**Charge injection at switch turn-off**

An n-channel field-effect transistor connects a voltage source to a storage capacitor. When its gate voltage falls, the channel gives up its electrons and the gate couples to the stored voltage through its capacitances. The resulting shift of the stored voltage follows from the quasi-static channel charge and from current balance at the capacitor.

**Premises and conventions**

1. The channel has length L, width W, gate capacitance per area Cox, mobility μ and constant threshold voltage V_T. Its total gate capacitance is C = Cox W L, and β = μ Cox W/L. The current is drift current in a gradual channel. At every instant the channel charge has its static distribution for the instantaneous terminal voltages.

2. The source end, x = 0, is held at V_S by a stiff source. The end x = L is joined to a capacitor C_L whose other plate is at a fixed potential. The gate overlaps each end with a constant capacitance C_ov.

3. The stored voltage is V_S + v. Initially v = 0 and the gate is at V_H. From t = 0 the gate voltage falls as V_H − Ut, with U > 0, to its final value V_L < V_S + V_T.

4. The overdrive is y(t) = V_ov − Ut, with V_ov = V_H − V_S − V_T > 0. The channel conducts for y > 0. Below threshold, channel charge and channel current are set to zero.

5. The capacitance C_g = C_ov + C/2 is small compared with C_L. Results are given to leading order in ε = C_g/C_L.

**Step 1: current at the storage end**

Let u(x) be the channel potential relative to V_S, so u(0) = 0 and u(L) = v. The mobile charge per length is

q(x) = −Cox W (y − u).

Let i(x) be the conventional current in the direction from the capacitor to the source. Drift gives i = μ Cox W (y − u) ∂u/∂x, and charge conservation gives ∂q/∂t = ∂i/∂x. Integration of the latter from x to L yields

i(x) = i(L) − ∫ₓᴸ (∂q/∂t) dx′.

Average this over the channel. In the double integral, the point x′ is counted for all x between 0 and x′, which gives it the weight x′/L. Hence

i(L) = (1/L) ∫₀ᴸ i dx + dQ_D/dt, with Q_D = ∫₀ᴸ (x/L) q dx.

The first term is the transport current:

(1/L) ∫₀ᴸ i dx = β ∫₀ᵛ (y − u) du = β(yv − v²/2).

For |v| ≪ y the static potential is linear, u = vx/L, and therefore

Q_D = −C(y/2 − v/3).

Since dy/dt = −U, its derivative is dQ_D/dt = CU/2 + (C/3) dv/dt. Half of the channel charge thus leaves through each end when v is small, apart from the transport current.

**Step 2: current balance**

The channel draws i(L) from the storage node. The overlap capacitance supplies the current C_ov d(V_G − V_S − v)/dt = −C_ov(U + dv/dt). The balance C_L dv/dt = −i(L) − C_ov(U + dv/dt) becomes

(C_L + C_ov + C/3) dv/dt = −β(yv − v²/2) − C_g U.

The first term on the right restores v towards zero through the source. The second term drives v negative.

**Step 3: scaling and the leading-order equation**

Define the voltage

V* = √(2UC_L/β)

and the scaled variables s = y/V* and w = v/(εV*). With d/dt = −(U/V*) d/ds and βV*² = 2UC_L, division of the balance by −C_g U gives

(1 + δ) dw/ds = 1 + 2sw − εw², with δ = (C_ov + C/3)/C_L < ε.

To leading order, δ and εw² drop out:

dw/ds = 1 + 2sw, w(b) = 0, b = V_ov/V*.

The linear profile of Step 1 fails when y becomes comparable with |v|. In that interval the channel holds a charge of order C|v| at most. Its release changes v by order (C/C_L)|v|, and C/C_L ≤ 2ε. After y has reached zero, the storage end can still conduct while its own overdrive |v| falls to zero. This lasts a time |v|/U, with a current of at most βv²/2, and changes v by at most |v|³/V*² = ε²w²|v|. Both corrections are beyond leading order, so the equation may be carried to y = 0.

**Step 4: solution at threshold**

Multiplication by exp(−s²) turns the equation into

d[w exp(−s²)]/ds = exp(−s²).

Integration from s to b, with w(b) = 0, gives

w(s) = −exp(s²) ∫ₛᵇ exp(−r²) dr = −(√π/2) exp(s²) [erf(b) − erf(s)].

At threshold s = 0. Restoring v = εV*w gives the injected voltage

Δv_on = −[(C_ov + C/2)/C_L] √(πUC_L/(2β)) erf[V_ov √(β/(2UC_L))].

The parameter b² = βV_ov²/(2UC_L) compares the fall time V_ov/U with twice the initial time constant C_L/(βV_ov). For b → 0, erf(b) → 2b/√π and

Δv_on → −(C_g/C_L) V_ov.

This is half the initial channel charge plus the overlap charge, divided by C_L. For b → ∞, erf(b) → 1 and

Δv_on → −(C_g/C_L) √(πUC_L/(2β)),

which falls as √U when the gate is made slower.

**Step 5: feedthrough below threshold**

After the channel has closed, the overlap capacitance alone couples the gate to the node. The gate falls from V_S + V_T to V_L, and the balance (C_L + C_ov) dv/dt = −C_ov U gives, to leading order,

Δv_off = −(C_ov/C_L)(V_S + V_T − V_L).

This part does not depend on U. The complete shift is

Δv = Δv_on + Δv_off.

Its dependence on the sampled voltage follows by differentiation, with V_ov = V_H − V_S − V_T:

dΔv/dV_S = [C_g exp(−b²) − C_ov]/C_L.

A higher V_S leaves less overdrive for injection but lengthens the gate excursion below threshold. The two effects cancel where exp(−b²) = C_ov/C_g.

**Step 6: a switch between two capacitors**

Replace the stiff source by a capacitor C₁ and write C₂ for the storage capacitor. Both start at V_S, and v₁ and v₂ are their shifts. Let C_g be small compared with both capacitances. By the mirror symmetry of the channel, each end receives the same driving term. To leading order,

C₁ dv₁/dt = βy(v₂ − v₁) − C_g U,

C₂ dv₂/dt = −βy(v₂ − v₁) − C_g U.

The sum integrates to C₁v₁ + C₂v₂ = −2C_g Ut. The capacitance-weighted mean potential therefore sinks at the rate 2C_g U/(C₁ + C₂). This alters the rate at which the overdrive falls by the fraction 2C_g/(C₁ + C₂), which is dropped at this order.

For the difference d = v₂ − v₁, division by the capacitances and subtraction give

dd/dt = −βyd/C_s − C_g U(1/C₂ − 1/C₁), with C_s = C₁C₂/(C₁ + C₂).

This is the equation solved in Step 4, with C_s in the relaxation term and a different constant drive. At threshold

d = −C_g(1/C₂ − 1/C₁) V_ov F(b_s),

where

F(b_s) = √π erf(b_s)/(2b_s), b_s = V_ov √(β/(2UC_s)).

At that moment Ut = V_ov, so the sum and the difference yield

v₂ = (−2C_g V_ov + C₁d)/(C₁ + C₂).

The total charge delivered to the two capacitors during conduction is −2C_g V_ov = −(C + 2C_ov)V_ov. The share received by C₂ is C₂v₂ divided by this total:

p₂ = C₂/(C₁ + C₂) + (1/2) [(C₁ − C₂)/(C₁ + C₂)] F(b_s).

For a fast fall, b_s → 0 and F → 1, so p₂ → 1/2 for any ratio of the capacitances. For a slow fall, b_s → ∞ and F → 0, so p₂ → C₂/(C₁ + C₂): conduction keeps the two potentials equal, and the charge divides in proportion to capacitance. For C₁ → ∞ the share becomes F/2, and v₂ = −(C_g/C₂)V_ov F reproduces the stiff-source result.

**Numerical illustration: kickback in a display pixel**

Consider a model pixel switch with an amorphous-silicon channel. Its geometry is W = 20 µm and L = 5 µm. The assumed device parameters are μ = 0.5 cm²/(V s), Cox = 2 × 10⁻⁸ F/cm², V_T = 2 V, C_ov = 8 × 10⁻¹⁵ F and a constant pixel capacitance C_L = 5 × 10⁻¹³ F. The data line is a stiff source at V_S = 10 V. The gate falls from 20 V to −5 V at U = 2 × 10⁶ V/s.

The derived device quantities are

C = Cox W L = 2.00 × 10⁻¹⁴ F,

C_g = C_ov + C/2 = 1.80 × 10⁻¹⁴ F,

β = μ Cox W/L = 4.00 × 10⁻⁸ A/V².

The expansion parameter is ε = 0.0360. The initial overdrive is V_ov = 8 V and the voltage scale is V* = 7.07 V, so b = 1.13. The contributions to the kickback are:

| Contribution | Voltage shift (V) |
|---|---|
| Injection while the channel conducts, Δv_on | −0.201 |
| Overlap feedthrough below threshold, Δv_off | −0.272 |
| Complete shift, Δv | −0.473 |

In the fast limit the injection alone would be −0.288 V. The finite fall rate reduces it to the fraction 0.697 of that value, because part of the charge returns through the channel to the data line.

The full injection result is compared with its slow and fast limits by plotting the magnitude of Δv_on against the fall rate U, with V_S = 10 V and all other pixel parameters held at the values above. The full curve follows the √U law for slow falls, levels off at the fast limit and stays below both limits in between. The model pixel, at U = 2 × 10⁶ V/s, lies close to the crossing of the two limits, where neither is accurate.

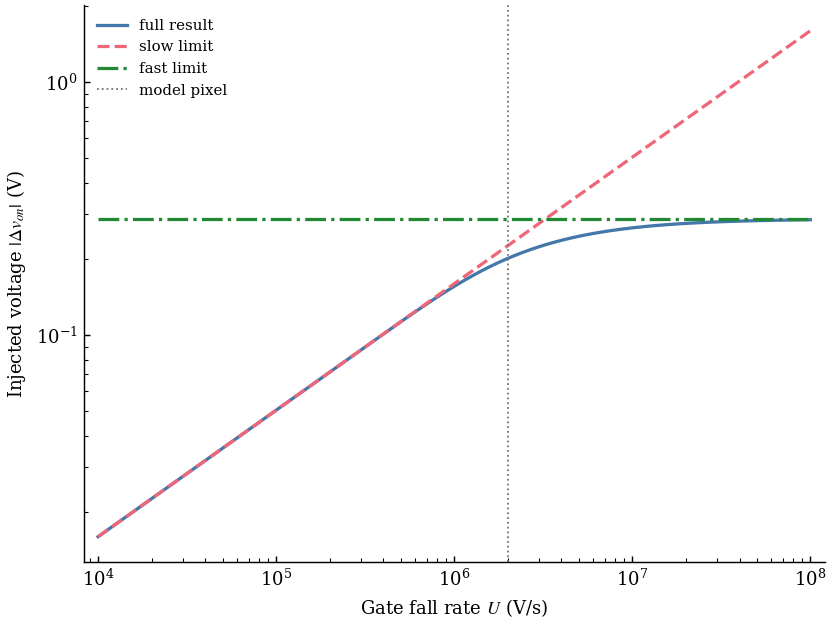

The slope dΔv/dV_S is −0.00599. It is negative, so in this model the downward kickback grows with the sampled voltage at this operating point. The pixel is left at V_S + Δv = 9.53 V.